Student: I have two readings for N₂ gas at T = 1000 K and p = 100 kPa: a molar heat capacity Cₚ = 32.60 J/(mol K) and a molar entropy Sₘ = 228.1 J/(mol K). They are made for the exercise and rounded. Their errors are independent, with zero mean and standard deviations u(Cₚ) = 0.05 J/(mol K) and u(Sₘ) = 0.1 J/(mol K). Each atom has the mass 14.003 amu. I am to find the vibrational quantum and the bond length of a model molecule. But each reading lumps translation, rotation and vibration together. How can a total tell me about its parts?

Lecturer: Through the way the parts combine. Take two premises: the state space is the tensor product of the spaces of the subsystems, and H = H₁ + H₂ + …, where each Hₐ acts on its own factor alone. Products of eigenstates then form a basis. Their energies are sums E₁ᵢ + E₂ⱼ + …, and every combination of the labels i, j, … occurs once. Let k be Boltzmann's constant and β = 1/(kT). If the sums converge,

Z = Σᵢ Σⱼ … exp(−βE₁ᵢ) exp(−βE₂ⱼ) … = Z₁Z₂…  (1)

So ln Z is a sum. At a common temperature and fixed volume, F = −kT ln Z, U = −∂ ln Z/∂β, S = (U − F)/T and C = ∂U/∂T are all linear in ln Z. Each is therefore the sum of its values for the subsystems.

Student: Then the densities of states multiply as well.

Lecturer: They multiply for one particular division of the energy, and you must add up all divisions. Write gₐ(E) = Σᵢ δ(E − Eₐᵢ). For two subsystems,

g(E) = Σᵢ Σⱼ δ(E − E₁ᵢ − E₂ⱼ) = ∫ g₁(ε) g₂(E − ε) dε,  (2)

with ε running over the real line; inserting the two sums of delta functions into the integral verifies it. This is the convolution g₁ ∗ g₂, and adding one subsystem at a time gives g = g₁ ∗ g₂ ∗ g₃ ∗ …. Since Z = ∫ g(E) exp(−βE) dE, equation (1) is the Laplace transform of that statement.

Student: Show me on something I can count.

Lecturer: Take N identical oscillators, localised so that each carries a label. We measure every energy from the ground state of its subsystem, so the levels are nkθᵥ with n = 0, 1, 2, …. This defines the vibrational temperature θᵥ. With x = θᵥ/T and y = exp(−x), one oscillator has qᵥ = Σ yⁿ = 1/(1 − y). By (1), N of them have Z = qᵥᴺ, and the coefficient of yᴹ counts the states with M quanta in all. Differentiate the geometric series N − 1 times and divide by (N − 1)!:

qᵥᴺ = 1/(1 − y)ᴺ = Σ W(N, M) yᴹ,  W(N, M) = (M + N − 1)!/[M!(N − 1)!],  (3)

where M runs from 0 to ∞. For three oscillators and four quanta, W = 15. Now count by convolution. Two oscillators can share n quanta in n + 1 ways, and the third takes the remainder in one way. That makes 1 + 2 + 3 + 4 + 5 = 15.

Student: But gas molecules aren't localised. Is it enough that their energies add?

Lecturer: No, the product space is a separate premise. Put two identical fermions into two one-particle states of energies 0 and ε. Their energies add, but there is a single allowed state, so Z = exp(−βε), whereas the product would be [1 + exp(−βε)]². For the gas we assume noninteracting molecules and a mean occupation far below 1 for every one-molecule state. Boltzmann counting then applies, Z = qᴺ/N!, and we use (1) inside the one-molecule partition function q.

Student: Which needs a molecule whose motions don't affect each other.

Lecturer: That is our model: free translation in a volume V, a rigid rotor and a harmonic oscillator, with no coupling and a single electronic state. Nuclear-spin entropy is left out of both the model and the reading. We treat translation and rotation as continua, which for the rotor is the premise θᵣ ≪ T. Here θᵣ = ħ²/(2μr²k), r is the bond length, and μ is the reduced mass, a quarter of the molecular mass m.

The rotor levels kθᵣJ(J + 1) have degeneracy 2J + 1, and dE = kθᵣ(2J + 1) dJ, so their density is constant. We divide it by a symmetry number, assumed to be σ = 2 because exchanging two identical nuclei gives no new configuration. For E ≥ 0, the densities and their transforms are

gₜ = (V/4π²)(2m/ħ²)^(3/2) √E,  qₜ = V/Λ³,  Λ = h/√(2πmkT),

gᵣ = 1/(σkθᵣ),  qᵣ = T/(σθᵣ).

Convolving gᵣ with the oscillator's delta functions starts a new copy of the rotor continuum at every vibrational level:

gᵣᵥ(E) = (1 + ⌊E/(kθᵥ)⌋)/(σkθᵣ),  (4)

where ⌊ ⌋ denotes the integer part. The copy starting at level n contributes yⁿqᵣ to the transform, and these contributions sum to qᵣqᵥ. Your two unknowns fix the width and the height of the steps of this staircase.

Student: I still have to connect them with my readings.

Lecturer: Put q = qₜqᵣqᵥ and use Stirling's formula for large N, which gives F = −NkT[ln(q/N) + 1]. Differentiate at fixed V, then insert V/N = kT/p. In units of the gas constant R, translation contributes 3/2 to the molar heat capacity and rotation 1, and going to constant pressure adds another 1 for an ideal gas. Hence

Cₚ/R = 7/2 + c(x),  c(x) = x²eˣ/(eˣ − 1)²,  (5)

Sₘ/R = sₜ + sᵣ + sᵥ,  (6)

with

sₜ = ln[kT/(pΛ³)] + 5/2,
sᵣ = ln[T/(σθᵣ)] + 1,
sᵥ = x/(eˣ − 1) − ln(1 − e⁻ˣ).

The factor 1/N! has gone into sₜ, which contains no unknown. Equation (5) contains θᵥ but not θᵣ, so solve it first.

Student: It is transcendental. Why shouldn't it have several roots, or none?

Lecturer: Write c = [(x/2)/sinh(x/2)]² and take the logarithmic derivative:

dc/dx = −cD/x,  D(x) = x coth(x/2) − 2.  (7)

Because tanh(x/2) < x/2 for x > 0, D is positive. Thus c falls strictly, from 1 as x → 0 to 0 as x → ∞. There is one root if 7R/2 < Cₚ < 9R/2, and none otherwise.

Student: My reading gives c = 0.4209, inside the range. The numerical root is x = 3.360, so θᵥ = 3360 K and sᵥ = 0.156. The mass gives Λ = 10.43 pm and sₜ = 21.116. Subtracting both from Sₘ/R = 27.434 leaves sᵣ = 6.162.

Lecturer: Now invert the rotational term:

θᵣ = (T/σ) exp(1 + sₜ + sᵥ − Sₘ/R),  r = ħ/√(2μkθᵣ).  (8)

You get θᵣ = 2.87 K and r = 109.9 pm for the model molecule. These values agree with our premises. The ratio θᵣ/T is 0.0029, and the mean occupation (N/q) exp(−βε) of a state of energy ε is at most N/q = 4.6 × 10⁻¹¹.

Student: The entropy is good to 0.044 percent and the heat capacity to 0.15 percent. So I'll quote the parameters to about that precision.

Lecturer: First carry the errors through. Treat T, p and m as free of error, and work to first order in the changes δCₚ and δSₘ. Equations (5) and (7) give δCₚ/R = −cD δx/x, so

δθᵥ/θᵥ = −δCₚ/(RcD).  (9)

Differentiating sᵥ gives dsᵥ/dx = −c/x, and therefore δsᵥ = δCₚ/(RD). Put this into (8):

δθᵣ/θᵣ = (δCₚ/D − δSₘ)/R,  δr/r = (δSₘ − δCₚ/D)/(2R).  (10)

Square and average. The cross term vanishes because the errors of the readings are independent, which leaves

u(θᵥ)/θᵥ = u(Cₚ)/(RcD),

u(θᵣ)/θᵣ = 2u(r)/r = √[u(Sₘ)² + u(Cₚ)²/D²]/R.  (11)

Student: With D = 1.602, I find

θᵥ = (3360 ± 30) K,
θᵣ = (2.866 ± 0.036) K,
r = (109.9 ± 0.7) pm.

That is 0.89 percent for θᵥ and 0.63 percent for r, both worse than either reading. Where did the precision go?

Lecturer: Into the subtractions that additivity allowed us to make. Vibration supplies 11 percent of Cₚ, but it inherits the whole absolute error. The entropy depends on the logarithm of θᵣ, so its absolute error in units of R becomes a relative error of θᵣ. The known term sₜ enlarges Sₘ and thereby reduces its relative error, without telling you anything about the rotor.

Student: At least the two results are independent, since the motions are.

Lecturer: The estimates share a reading. If Cₚ comes out too high, you infer a softer vibration and assign it too much entropy. Too little remains for rotation, so you infer a shorter bond. Multiply (9) by the expression for δr/r in (10), average, and divide by the two relative standard deviations. The correlation coefficient of θᵥ and r is

ρ = [u(Cₚ)/D]/√[u(Sₘ)² + u(Cₚ)²/D²] = 0.30.  (12)

By (11), ρ² is also the share of the variance of r that comes from the heat capacity, here 8.9 percent. To improve the bond length, improve the entropy reading first.

Student: You linearised a curved function. I'd rather solve it again with shifted data.

Lecturer: Raising Cₚ by one standard deviation lowers θᵥ by 29.9 K, and lowering Cₚ by the same amount raises it by 30.1 K. Both shifts lie within 1 percent of the linear result, 30.0 K.

Student: Wouldn't a hotter gas do better? Its vibration would be more strongly excited.

Lecturer: At a fixed u(Cₚ), equation (9) rewards a large product cD, which measures how strongly the heat capacity responds to θᵥ. Yours is 0.674. A numerical search between x = 1 and x = 8 puts the maximum, 0.676, at x = 3.49, corresponding to 963 K. At T₂ = 2000 K the product is down to 0.357, so a reading there would give an uncertainty in θᵥ that is 1.9 times as large as yours.

Compare the vibrational heat capacity c with its sensitivity cD, both plotted against the gas temperature at fixed θᵥ = 3360 K. While c rises steadily toward 1, cD peaks at 963 K, close to your reading at T = 1000 K, and then falls. At T₂ = 2000 K the vibration is indeed more strongly excited, but the heat capacity responds less to θᵥ.

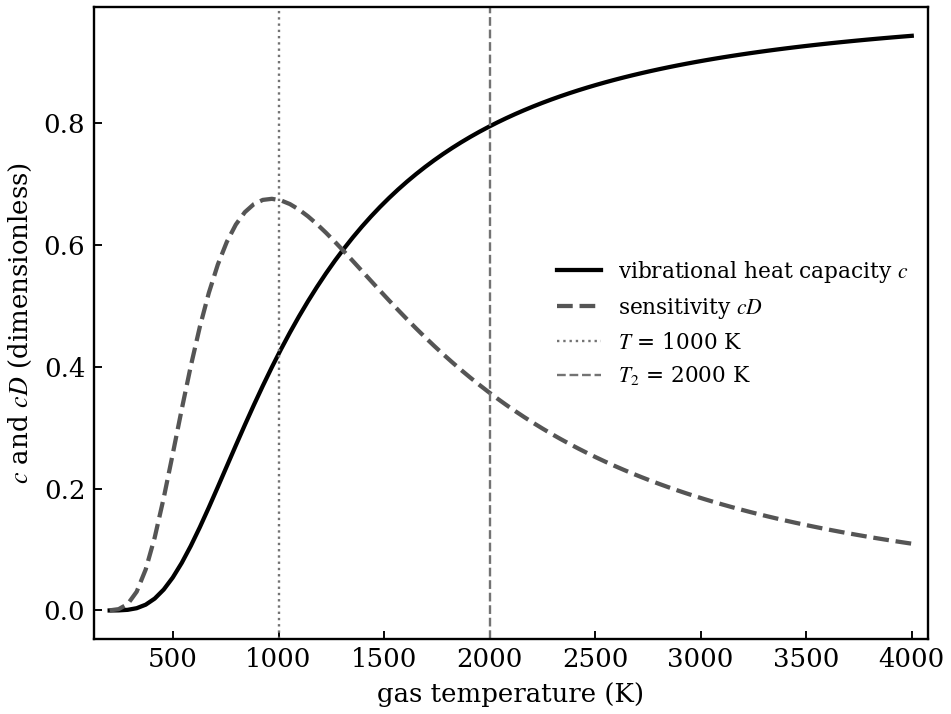

Student: Still, the model reproduces both readings. Doesn't that confirm the factorisation, and your symmetry number too?

Lecturer: It confirms neither. Equations (5) and (8) return a parameter pair for any Cₚ in the allowed interval and any Sₘ. Moreover, σ and θᵣ enter through their product, so choosing σ = 1 would double θᵣ, divide r by √2 and fit just as well. What the readings fix within the model is the staircase (4), with step width kθᵥ = (289.5 ± 2.6) meV and step height (2.024 ± 0.026) states per meV.

A test takes a further reading. At T₂, equation (5) predicts Cₚ = (35.707 ± 0.026) J/(mol K). This uncertainty is u(Cₚ) times the ratio of cD at T₂ to cD at T, as you see by applying (9) at both temperatures.

Student: Can I also predict how many quanta a group of oscillators holds? Take N = 100 localised ones with our θᵥ, at the original temperature. Since y is just 0.0347, I expect no quanta at all to be the most probable case.

Lecturer: The ground state is the most probable single state, but the probability of a total M includes its degeneracy. From (3),

P(M) = W(N, M) yᴹ (1 − y)ᴺ,  P(M + 1)/P(M) = y(M + N)/(M + 1).  (13)

For N > 1 this ratio decreases with M. With your numbers it exceeds 1 up to M = 2 and is below 1 from M = 3 on, so the most probable total is 3. You have P(3) = 0.210, against P(0) = 0.029.

Student: And the error of the heat capacity reaches those numbers through x. Differentiating (13) gives δ ln P(M) = (⟨M⟩ − M) δx, where additivity of the energy makes the mean ⟨M⟩ = N/(eˣ − 1) = 3.60.

Lecturer: Yes, and (9) gives u(x) = x u(Cₚ)/(RcD) = 0.030. The relative uncertainty of P(M) is thus |⟨M⟩ − M| u(x), which is 11 percent for P(0) and 1.8 percent for P(3). The degeneracy W is a count that contains no fitted parameter, so all of this uncertainty enters through the Boltzmann factor yᴹ and the normalisation qᵥᴺ.